**On the symbols.** A material point at $\mathbf X$ moves to $\mathbf x=\mathbf X+\mathbf u(\mathbf X)$, with $\mathbf u$ differentiable and components taken along fixed orthonormal axes. Let $H_{ij}=\partial u_i/\partial X_j$ and $F=I+H$, with $\det F>0$. A fibre $d\mathbf X$ of length $dS$ becomes $d\mathbf x=F\,d\mathbf X$ of length $ds$. The Green–Lagrange strain is
$$E=\tfrac12(F^TF-I)=\tfrac12(H+H^T+H^TH).$$

**On the example.** A copper bonding wire is drawn uniformly to $\lambda=$ 1.3 times its length at constant volume. Axis 1 lies along the wire, the transverse stretches are equal, and there is no rotation. Then $F=\mathrm{diag}(\lambda,\lambda^{-1/2},\lambda^{-1/2})$, so
$$E_{11}=\tfrac12(\lambda^2-1),\qquad E_{22}=E_{33}=\tfrac12(\lambda^{-1}-1).$$
Their values are 0.345 and −0.115. The task is to recover from $E$ the final length of a segment that was $L_0=$ 100 mm long.

**Wrong attempt: do not use.** "The diagonal entries of $E$ are relative elongations. Hence $\Delta L/L_0=E_{11}=$ 0.345, and the segment ends at $L_0(1+E_{11})=$ 134.5 mm."

**The symptom.** Read in the same way, the transverse entries give a volume ratio $(1+E_{11})(1+E_{22})^2=$ 1.05. The drawing keeps the volume constant, so this ratio should be 1.

**The faulty line.** It is $\Delta L/L_0=E_{11}$. The entry $E_{11}$ measures half the relative change of *squared* length, and the line treats it as the change of length.

**Mending: where $E$ comes from.** Squaring the lengths gives
$$ds^2-dS^2=d\mathbf X\cdot(F^TF-I)\,d\mathbf X=2\,d\mathbf X\cdot E\,d\mathbf X.$$
This fixes the symmetric matrix $E$ completely: with $q(\mathbf a)=\mathbf a\cdot E\mathbf a$, symmetry gives $2\,\mathbf a\cdot E\mathbf b=q(\mathbf a+\mathbf b)-q(\mathbf a)-q(\mathbf b)$.

**Mending: from $E$ to length.** Put $d\mathbf X=\mathbf N\,dS$ with $|\mathbf N|=1$, and divide by $dS^2$:
$$\lambda_N=\frac{ds}{dS}=\sqrt{1+2\,\mathbf N\cdot E\mathbf N}.$$
The radicand is $|F\mathbf N|^2$, which is positive because $F$ is invertible. The positive root is taken because lengths are positive. For the wire, $L_0\sqrt{1+2E_{11}}=$ 130 mm.

**Size of the error.** Let $e=\lambda_N-1$ be the relative elongation. Then
$$\mathbf N\cdot E\mathbf N=\tfrac12\left[(1+e)^2-1\right]=e+\tfrac12e^2.$$
The misreading therefore exceeds $e$ by $e^2/2$, in extension and in compression alike. The two agree to first order in $e$, which is what the factor $\tfrac12$ in $E$ secures. Here $e=$ 0.300, and the excess is 0.0450, or 15.0 % of the true elongation. On the segment it amounts to 4.50 mm.

The misreading lies above the true elongation on both sides of $e=0$, where the two curves touch, and the gap widens as the fibre is stretched or compressed further. Plotted against $e$ are $\mathbf N\cdot E\mathbf N=e+\tfrac12e^2$ and $e$ itself, with the wire marked at $e=$ 0.300.

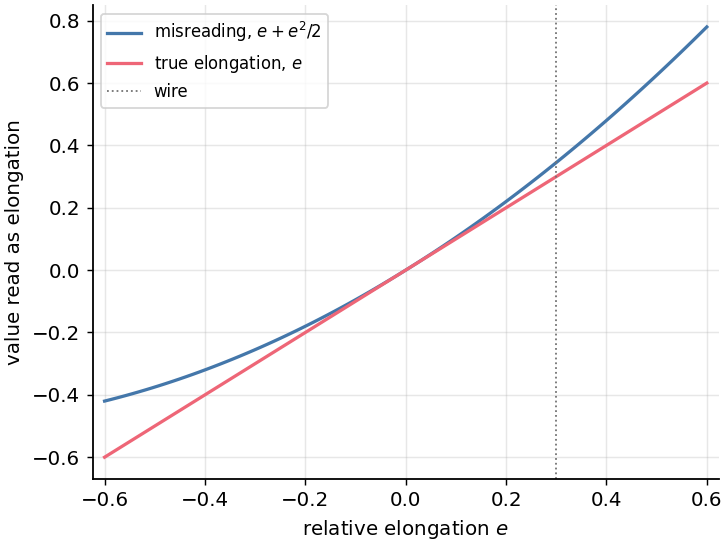

**On the off-diagonal entries.** These need the stretches too. For orthogonal unit vectors $\mathbf N,\mathbf M$, the identity term drops out of $F\mathbf N\cdot F\mathbf M=\mathbf N\cdot(I+2E)\mathbf M$. Dividing by the new lengths gives the cosine of the final angle:
$$\cos\theta=\frac{2\,\mathbf N\cdot E\mathbf M}{\lambda_N\lambda_M}.$$
In the wire, take $\mathbf N=(1,1,0)/\sqrt2$ and $\mathbf M=(-1,1,0)/\sqrt2$. Both have squared stretch $1+E_{11}+E_{22}$, so
$$\cos\theta=\frac{E_{22}-E_{11}}{1+E_{11}+E_{22}},$$
and the right angle opens to 112°.